\section{Forksheet break-even condition at fixed active span}

A forksheet is obtained from a pair of gate-all-around nanosheet transistors, one n-type and one p-type, by replacing the gap between them with a dielectric wall and extending the sheets up to that wall. The extension adds gated surface on the top and bottom of each sheet, while the wall removes the gate from one side face. For a gap $S$, a wall of thickness $t_w$ and sheets of thickness $T$, the premises below lead to a net change of $S-t_w-T$ in the gated perimeter of each sheet.

\subsection{Conventions and premises}

The channel runs along $y$. All widths and perimeters refer to a cross-section through the gate in the $x$--$z$ plane, where $x$ points from the n device to the p device and $z$ is the stacking direction. The index $i$ stands for $n$ or $p$. Unprimed quantities belong to the gate-all-around pair, called the reference, and primed quantities belong to the forksheet.

The \emph{gated perimeter} $P_i$ is the length of that part of the boundary of one sheet which is covered by gate dielectric and gate electrode. It is measured on the semiconductor surface. The \emph{effective width} of a device is the sum of the gated perimeters of its sheets, and a device is said to gain width when this sum increases. The \emph{active span} $A$ is the distance from the outer edge of the n sheets to the outer edge of the p sheets; gate material beyond these edges is not counted in it. Both $S$ and $t_w$ are measured between semiconductor surfaces, so that $S$ includes the gate dielectric and gate metal lying between the two stacks, and $t_w$ includes any liner of the wall.

The geometric premises are the following.
\begin{itemize}
\item[(G1)] Each device is a stack of $N$ identical, vertically aligned sheets. Each sheet has a rectangular cross-section of thickness $T$ that is constant along the gate length $L$. The values of $N$, $T$ and $L$ are the same for both polarities and for both architectures.
\item[(G2)] In the reference the sheets have widths $W_n$ and $W_p$, the two stacks are separated by the gap $S$, and all four faces of every sheet are gated.
\item[(G3)] In the forksheet a wall of thickness $t_w$, with $0<t_w<S$, stands within the former gap over the full height of the stacks. Every sheet extends to the wall. The face that touches the wall is not gated, and the other three faces are gated over their whole length.
\item[(G4)] The outer edges of the two stacks have the same positions in both architectures, so that the active span is fixed.
\item[(G5)] The wall is centred in the former gap.
\end{itemize}
The position of the wall is kept general in the first steps, and (G5) is imposed where the break-even condition is formed. Each later subsection states which premise it changes.

\subsection{Sheet widths at fixed span}

Place the origin of $x$ at the centre of the gap. By (G2) the reference sheets occupy the intervals
\begin{equation}
\begin{aligned}
\text{n:}&\quad -\frac{S}{2}-W_n\le x\le-\frac{S}{2},\\
\text{p:}&\quad \frac{S}{2}\le x\le\frac{S}{2}+W_p .
\end{aligned}
\label{eq:fs-intervals}
\end{equation}
The distance between the two outer edges is the active span,
\begin{equation}
A=W_n+S+W_p .
\label{eq:fs-span}
\end{equation}
The wall is thinner than the gap that it replaces. The difference is the \emph{freed span},
\begin{equation}
D=S-t_w ,
\label{eq:fs-freed}
\end{equation}
which is positive by (G3).

Let the centre of the wall lie at $x=\delta$, so that a positive offset $\delta$ moves the wall towards the p device. The faces of the wall are then at $x=\delta-t_w/2$ and $x=\delta+t_w/2$. The wall stands within the former gap when the first of these is not less than $-S/2$ and the second is not greater than $S/2$. The two inequalities combine to
\begin{equation}
|\delta|\le\frac{D}{2}.
\label{eq:fs-allowed}
\end{equation}

By (G3) the inner edge of each forksheet sheet coincides with a face of the wall, and by (G4) its outer edge is the one given in Eq.~\eqref{eq:fs-intervals}. Subtracting the coordinate of the left edge from that of the right edge gives the new widths,
\begin{equation}
\begin{aligned}
W_n'&=\left(\delta-\frac{t_w}{2}\right)-\left(-\frac{S}{2}-W_n\right)
     =W_n+\frac{D}{2}+\delta,\\
W_p'&=\left(\frac{S}{2}+W_p\right)-\left(\delta+\frac{t_w}{2}\right)
     =W_p+\frac{D}{2}-\delta .
\end{aligned}
\label{eq:fs-widths-np}
\end{equation}
With the signs $\sigma_n=+1$ and $\sigma_p=-1$, both lines take the form
\begin{equation}
W_i'=W_i+\frac{D}{2}+\sigma_i\delta .
\label{eq:fs-widths}
\end{equation}
Their sum satisfies $W_n'+t_w+W_p'=W_n+W_p+D+t_w=A$, as (G4) requires. Equation~\eqref{eq:fs-allowed} implies $W_i'\ge W_i$, so neither sheet becomes narrower. For $\delta=0$ each sheet receives $D/2$: premise (G5) is the statement that the two devices share the freed span equally.

\subsection{Gated perimeters and the break-even condition}

A reference sheet has two gated horizontal faces of length $W_i$ and two gated side faces of length $T$. Its gated perimeter is therefore
\begin{equation}
P_i=2W_i+2T .
\label{eq:fs-Pref}
\end{equation}
A forksheet sheet has two gated horizontal faces of length $W_i'$. Of its two side faces, the outer one is gated and the inner one touches the wall, so
\begin{equation}
P_i'=2W_i'+T .
\label{eq:fs-Pfork}
\end{equation}
Subtract Eq.~\eqref{eq:fs-Pref} from Eq.~\eqref{eq:fs-Pfork} and insert Eq.~\eqref{eq:fs-widths}:
\begin{equation}
\begin{aligned}
\Delta P_i\equiv P_i'-P_i&=2\,(W_i'-W_i)-T\\
&=D-T+2\sigma_i\delta .
\end{aligned}
\label{eq:fs-dPgeneral}
\end{equation}
Under (G5) the offset vanishes, and the change is the same for the two polarities. Denoting it by $G$, we obtain
\begin{equation}
\Delta P_n=\Delta P_p=G,\qquad G\equiv S-t_w-T .
\label{eq:fs-main}
\end{equation}
The freed span enters with coefficient one because each sheet receives half of it and uses that half twice, once on its top face and once on its bottom face. The thickness enters with coefficient minus one because one side face is lost; the outer side face is present in both architectures and cancels.

By (G1) the effective widths are $NP_i$ and $NP_i'$, so the effective width of each device changes by $NG$. Since $N$ is positive, this change has the sign of $G$. Under (G1)--(G5) the forksheet therefore gains width if and only if
\begin{equation}
\boxed{\,S-t_w>T\,}
\label{eq:fs-condition}
\end{equation}
holds. It breaks even at $S-t_w=T$. For $0<S-t_w<T$ it loses gated perimeter, although each of its sheets is wider than in the reference.

Neither the starting widths nor the number of sheets appears in Eq.~\eqref{eq:fs-condition}. Solving $G=0$ for the wall thickness at a given gap, or for the gap at a given wall thickness, gives the break-even values
\begin{equation}
t_w^{*}=S-T,\qquad S^{*}=t_w+T .
\label{eq:fs-stars}
\end{equation}
A gain requires a wall thinner than $t_w^{*}$ or, equivalently, a reference gap wider than $S^{*}$. If $S\le T$, then $t_w^{*}\le0$, and no wall of positive thickness gives a gain.

The starting width does enter the relative change, which follows on dividing Eq.~\eqref{eq:fs-main} by Eq.~\eqref{eq:fs-Pref}:
\begin{equation}
\eta_i\equiv\frac{P_i'}{P_i}-1=\frac{S-t_w-T}{2\,(W_i+T)} .
\label{eq:fs-eta}
\end{equation}
The denominator increases with $W_i$, so for $G>0$ the narrower of the two devices has the larger relative gain.

The gated perimeter per unit cross-sectional area of semiconductor, $g_i$, follows from the same two perimeters on division by the areas $W_iT$ and $W_i'T$:
\begin{equation}
g_i=\frac{2}{T}+\frac{2}{W_i},\qquad
g_i'=\frac{2}{T}+\frac{1}{W_i'} .
\label{eq:fs-area}
\end{equation}
Because $W_i'\ge W_i$, we have $1/W_i'<2/W_i$ and hence $g_i'<g_i$ for either sign of $G$. A forksheet that satisfies Eq.~\eqref{eq:fs-condition} thus has more gated perimeter per sheet than the reference, but less per unit area of channel.

\subsection{Unequal sharing of the freed span}

Now drop (G5) and keep (G1)--(G4). Equation~\eqref{eq:fs-dPgeneral} reads
\begin{equation}
\Delta P_n=G+2\delta,\qquad \Delta P_p=G-2\delta ,
\label{eq:fs-offset}
\end{equation}
and adding the two changes eliminates the offset:
\begin{equation}
\Delta P_n+\Delta P_p=2G .
\label{eq:fs-sum}
\end{equation}
Moving the wall transfers perimeter from one device to the other and leaves the total unchanged. If $G\le0$, the sum is not positive, so at least one device fails to gain, wherever the wall stands. If $G>0$, the n device gains for $\delta>-G/2$ and the p device gains for $\delta<G/2$. Both gain when
\begin{equation}
|\delta|<\frac{G}{2}.
\label{eq:fs-window}
\end{equation}
This interval lies inside the range of Eq.~\eqref{eq:fs-allowed}, because $G<D$. Equation~\eqref{eq:fs-condition} is consequently also the necessary and sufficient condition for the existence of a wall position at which both devices gain.

The position of the wall also sets the ratio of the two effective widths. For a centred wall, $P_n'-P_p'=P_n-P_p$ and $P_p'=P_p+G$, so that
\begin{equation}
\frac{P_n'}{P_p'}-1=\frac{P_n-P_p}{P_p+G}
=\left(\frac{P_n}{P_p}-1\right)\frac{P_p}{P_p+G}.
\label{eq:fs-ratio}
\end{equation}
For $G>0$ the last factor lies between zero and one. Equal sharing then moves the ratio of two unequal devices towards unity.

To preserve the reference ratio, the two relative changes must be equal, which by Eq.~\eqref{eq:fs-offset} means $(G+2\delta)/P_n=(G-2\delta)/P_p$. Multiplying by $P_nP_p$ and collecting the terms in $\delta$ gives $2\delta\,(P_n+P_p)=G\,(P_n-P_p)$. The required offset $\delta_0$ and the common relative gain $\eta_0=(G+2\delta_0)/P_n$ are then
\begin{equation}
\delta_0=\frac{G}{2}\,\frac{P_n-P_p}{P_n+P_p},\qquad
\eta_0=\frac{2G}{P_n+P_p}.
\label{eq:fs-delta0}
\end{equation}
Since $|P_n-P_p|<P_n+P_p$, this offset satisfies Eq.~\eqref{eq:fs-window} whenever $G>0$.

\subsection{Exchange of perimeter for span}

Restore (G5) and relax (G4) by moving each outer edge inwards by $a/2$, with $a\le D$. The forksheet then has the span $A'=A-a$, and a negative $a$ describes an enlarged span. Each sheet is narrower by $a/2$ than in Eq.~\eqref{eq:fs-widths}, so $W_i'=W_i+(D-a)/2$. Equations~\eqref{eq:fs-Pref} and \eqref{eq:fs-Pfork} still apply and give $\Delta P_i=D-a-T$, or
\begin{equation}
\Delta P_i+(A-A')=G .
\label{eq:fs-exchange}
\end{equation}
The length $G$ can thus be divided one for one between added perimeter per sheet and saved span. Setting $\Delta P_i=0$ gives the span at which the forksheet has the same effective widths as the reference,
\begin{equation}
A_0'=A-G=W_n+W_p+T+t_w .
\label{eq:fs-A0}
\end{equation}
At this span each sheet is wider than its reference by $T/2$, and the added top and bottom surfaces together replace the lost side face. The span $A_0'$ is smaller than $A$ if and only if $G>0$. Gaining width at fixed span and saving span at fixed effective width are therefore governed by the same inequality.

\subsection{Rounded corners}

Keep (G2)--(G5), and replace the rectangle of (G1) by a cross-section whose free corners are circular arcs of radius $r$, with $2r\le T$ and $2r\le W_i$. The symbols $W_i$, $W_i'$ and $T$ continue to denote the overall extents of a sheet. All four corners of a reference sheet are rounded. In the forksheet the two outer corners are rounded with the same radius, while the top and bottom faces are taken to meet the wall at right angles.

Rounding one corner removes two straight segments of length $r$ and inserts a quarter circle of length $\pi r/2$. The boundary is thereby shortened by
\begin{equation}
\ell=2r-\frac{\pi r}{2}=\frac{4-\pi}{2}\,r .
\label{eq:fs-corner}
\end{equation}
Applying this to four corners in the reference and to two in the forksheet gives
\begin{equation}
P_i(r)=2W_i+2T-4\ell,\qquad P_i'(r)=2W_i'+T-2\ell .
\label{eq:fs-Pround}
\end{equation}
With $W_i'=W_i+D/2$ the difference is $D-T+2\ell$, that is,
\begin{equation}
G_r=S-t_w-T+(4-\pi)\,r .
\label{eq:fs-Gr}
\end{equation}
The forksheet with rounded corners gains width if and only if the freed span exceeds a reduced threshold,
\begin{equation}
S-t_w>D_r\equiv T-(4-\pi)\,r .
\label{eq:fs-Dr}
\end{equation}
As $r$ increases from zero to $T/2$, the threshold falls linearly from $T$ to $(\pi/2-1)\,T$. The latter value can be read directly from the geometry: the inner end of the reference sheet is then a semicircle of length $\pi T/2$, and within the original width it is replaced by two flat segments of length $T/2$ each. Because $D_r<T$ for $r>0$, Eq.~\eqref{eq:fs-condition} remains sufficient for a gain with rounded corners, but it is no longer necessary.

\subsection{Break-even in drain current}

Return to rectangular sheets under (G1)--(G4). A statement about current requires premises on charge and transport, for which we take the gradual-channel model of surface conduction. Voltages, charges and currents are written as magnitudes, so that one set of equations serves both polarities.
\begin{itemize}
\item[(C1)] The channel potential $V(y)$ is uniform over the cross-section and rises from zero at the source to $V_D$ at the drain. The gate overdrive $V_{\mathrm{ov}}$, which is the gate--source voltage minus the threshold voltage, satisfies $0<V_D<V_{\mathrm{ov}}$.
\item[(C2)] Every gated surface element carries a mobile charge per unit area $C_{\mathrm{ox}}[V_{\mathrm{ov}}-V(y)]$, where $C_{\mathrm{ox}}$ is the gate capacitance per unit area. There is no mobile charge elsewhere. The values of $C_{\mathrm{ox}}$, $V_{\mathrm{ov}}$ and $V_D$ are the same on all gated faces of a device and in both architectures.
\item[(C3)] The current is a steady drift current. The mobility is independent of field and equals $\mu_i$ on the horizontal faces and $\rho_i\mu_i$ on the side faces, with $\rho_i>0$. Both $\mu_i$ and $\rho_i$ are the same in the two architectures.
\end{itemize}

An element $ds$ of the gated boundary with local mobility $\mu(s)$ carries the product of its charge per unit channel length and its drift velocity,
\begin{equation}
dI=C_{\mathrm{ox}}\,[V_{\mathrm{ov}}-V(y)]\,\mu(s)\,\frac{dV}{dy}\,ds .
\label{eq:fs-dI}
\end{equation}
By (C1) and (C2), the factors other than $\mu(s)$ are constant around the gated boundary. Integration over $s$ therefore introduces the mobility-weighted perimeter $M_i=\mu_i^{-1}\int\mu(s)\,ds$. Counting faces as in Eqs.~\eqref{eq:fs-Pref} and \eqref{eq:fs-Pfork}, with the weight $\rho_i$ on each gated side face, gives
\begin{equation}
M_i=2W_i+2\rho_iT,\qquad M_i'=2W_i'+\rho_iT .
\label{eq:fs-M}
\end{equation}
The $N$ sheets conduct in parallel, so the reference device carries
\begin{equation}
I_i=N\mu_iC_{\mathrm{ox}}M_i\,[V_{\mathrm{ov}}-V(y)]\,\frac{dV}{dy}.
\label{eq:fs-Ilocal}
\end{equation}
In the steady state, charge conservation makes $I_i$ independent of $y$. Integrating from $y=0$ to $y=L$ gives $I_iL$ on the left and an integral over $V$ on the right, whence
\begin{equation}
\begin{aligned}
I_i&=\frac{N\mu_iC_{\mathrm{ox}}M_i}{L}\int_0^{V_D}(V_{\mathrm{ov}}-V)\,dV\\
&=\frac{N\mu_iC_{\mathrm{ox}}M_i}{L}\left(V_{\mathrm{ov}}V_D-\frac{V_D^2}{2}\right).
\end{aligned}
\label{eq:fs-I}
\end{equation}
The forksheet current is the same expression with $M_i'$ in place of $M_i$. All other factors cancel in the ratio, and Eqs.~\eqref{eq:fs-widths} and \eqref{eq:fs-M} give the relative change of current,
\begin{equation}
\kappa_i\equiv\frac{I_i'}{I_i}-1
=\frac{D-\rho_iT+2\sigma_i\delta}{2\,(W_i+\rho_iT)} .
\label{eq:fs-kappa}
\end{equation}
For a centred wall, device $i$ thus gains current if and only if
\begin{equation}
S-t_w>\rho_iT .
\label{eq:fs-current}
\end{equation}
Equivalently, its mobility ratio must lie below $\rho^{*}=D/T$. For $\rho_i=1$, Eq.~\eqref{eq:fs-current} reduces to Eq.~\eqref{eq:fs-condition}, and $\kappa_i$ equals $\eta_i$. Differentiating Eq.~\eqref{eq:fs-kappa} at $\delta=0$ gives
\begin{equation}
\frac{\partial\kappa_i}{\partial\rho_i}
=-\frac{T\,(W_i+D)}{2\,(W_i+\rho_iT)^2}<0 .
\label{eq:fs-slope}
\end{equation}
The relative change of current therefore exceeds the relative change of perimeter when $\rho_i<1$, and falls short of it when $\rho_i>1$.

\subsection{Numerical illustration: an SRAM n--p boundary}

Consider the n--p boundary of a static random-access memory (SRAM) cell in which a gap of $S=40$~nm is replaced by a centred wall of thickness $t_w=12$~nm. For the model cell we assume $N=3$ sheets per device, a sheet thickness $T=5$~nm, and reference widths $W_n=20$~nm and $W_p=10$~nm. Results that depend on these assumed values are properties of the model cell.

The active span is $A=70$~nm. The freed span is $D=28$~nm, of which each sheet receives $14$~nm. Equation~\eqref{eq:fs-main} gives
\begin{equation}
G=(40-12-5)~\mathrm{nm}=23~\mathrm{nm},
\label{eq:fs-number}
\end{equation}
so the break-even condition is met, and each device gains $NG=69$~nm of effective width. Table~\ref{tab:fs} lists the widths and perimeters. The relative gains are $\eta_n=46\,\%$ and $\eta_p=76.7\,\%$, while the gated perimeter per unit area falls in both devices.

\begin{table}[ht]
\centering
\caption{Model SRAM boundary at fixed active span, with rectangular sheets and a centred wall.}
\label{tab:fs}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{n device} & \multicolumn{2}{c}{p device}\\
 & reference & forksheet & reference & forksheet\\
\hline
Sheet width (nm) & 20.0 & 34 & 10.0 & 24 \\
Gated perimeter (nm) & 50 & 73 & 30 & 53 \\
Effective width (nm) & 150 & 219 & 90 & 159 \\
Perimeter per area (nm$^{-1}$) & 0.500 & 0.429 & 0.600 & 0.442 \\
\hline
\end{tabular}
\end{table}

By Eq.~\eqref{eq:fs-stars}, the gain would vanish if the wall were thickened to $t_w^{*}=35$~nm at the given gap, or if the reference gap were reduced to $S^{*}=17$~nm at the given wall thickness. By Eq.~\eqref{eq:fs-window}, both devices gain as long as the wall is displaced by less than $11.5$~nm from the centre. The centred wall lowers the n-to-p ratio of effective widths from $1.67$ to $1.38$. An offset of $\delta_0=2.875$~nm towards the p device restores the reference ratio and gives both devices the gain $\eta_0=57.5\,\%$. If the effective widths are instead held at their reference values, Eq.~\eqref{eq:fs-A0} gives a span of $A_0'=47$~nm, a reduction of $32.9\,\%$.

With an assumed corner radius of $r=2$~nm, the threshold for the freed span falls to $D_r=3.28$~nm, and the gain per sheet at fixed span rises to $G_r=24.7$~nm.

For the currents, take rectangular sheets, the centred wall at fixed span, and assumed mobility ratios $\rho_n=0.5$ and $\rho_p=2$. Both lie below $\rho^{*}=5.60$, so both devices satisfy Eq.~\eqref{eq:fs-current}. Equation~\eqref{eq:fs-kappa} gives $\kappa_n=56.7\,\%$ and $\kappa_p=45\,\%$. In accordance with Eq.~\eqref{eq:fs-slope}, the relative gain in current is larger than that in perimeter for the n device and smaller for the p device, although both receive the same $23$~nm of additional gated perimeter per sheet.

How thick may the wall be before the gain is lost? The figure shows the relative changes of perimeter, $\eta_i$, and of current, $\kappa_i$, against the thickness of a centred wall, with $S=40$~nm, $T=5$~nm and the reference widths and mobility ratios of the model cell held fixed. Both perimeter gains vanish at $t_w^{*}=35$~nm, whereas the currents break even at $t_w=S-\rho_iT$, which is $30$~nm for the p device and $37.5$~nm for the n device.

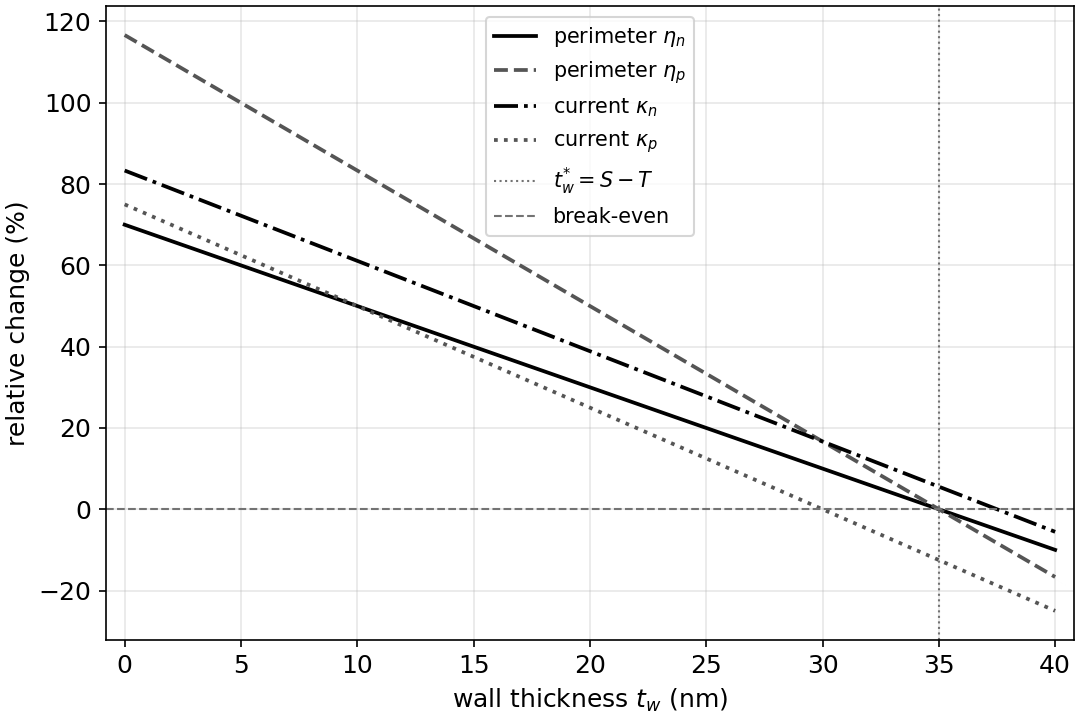

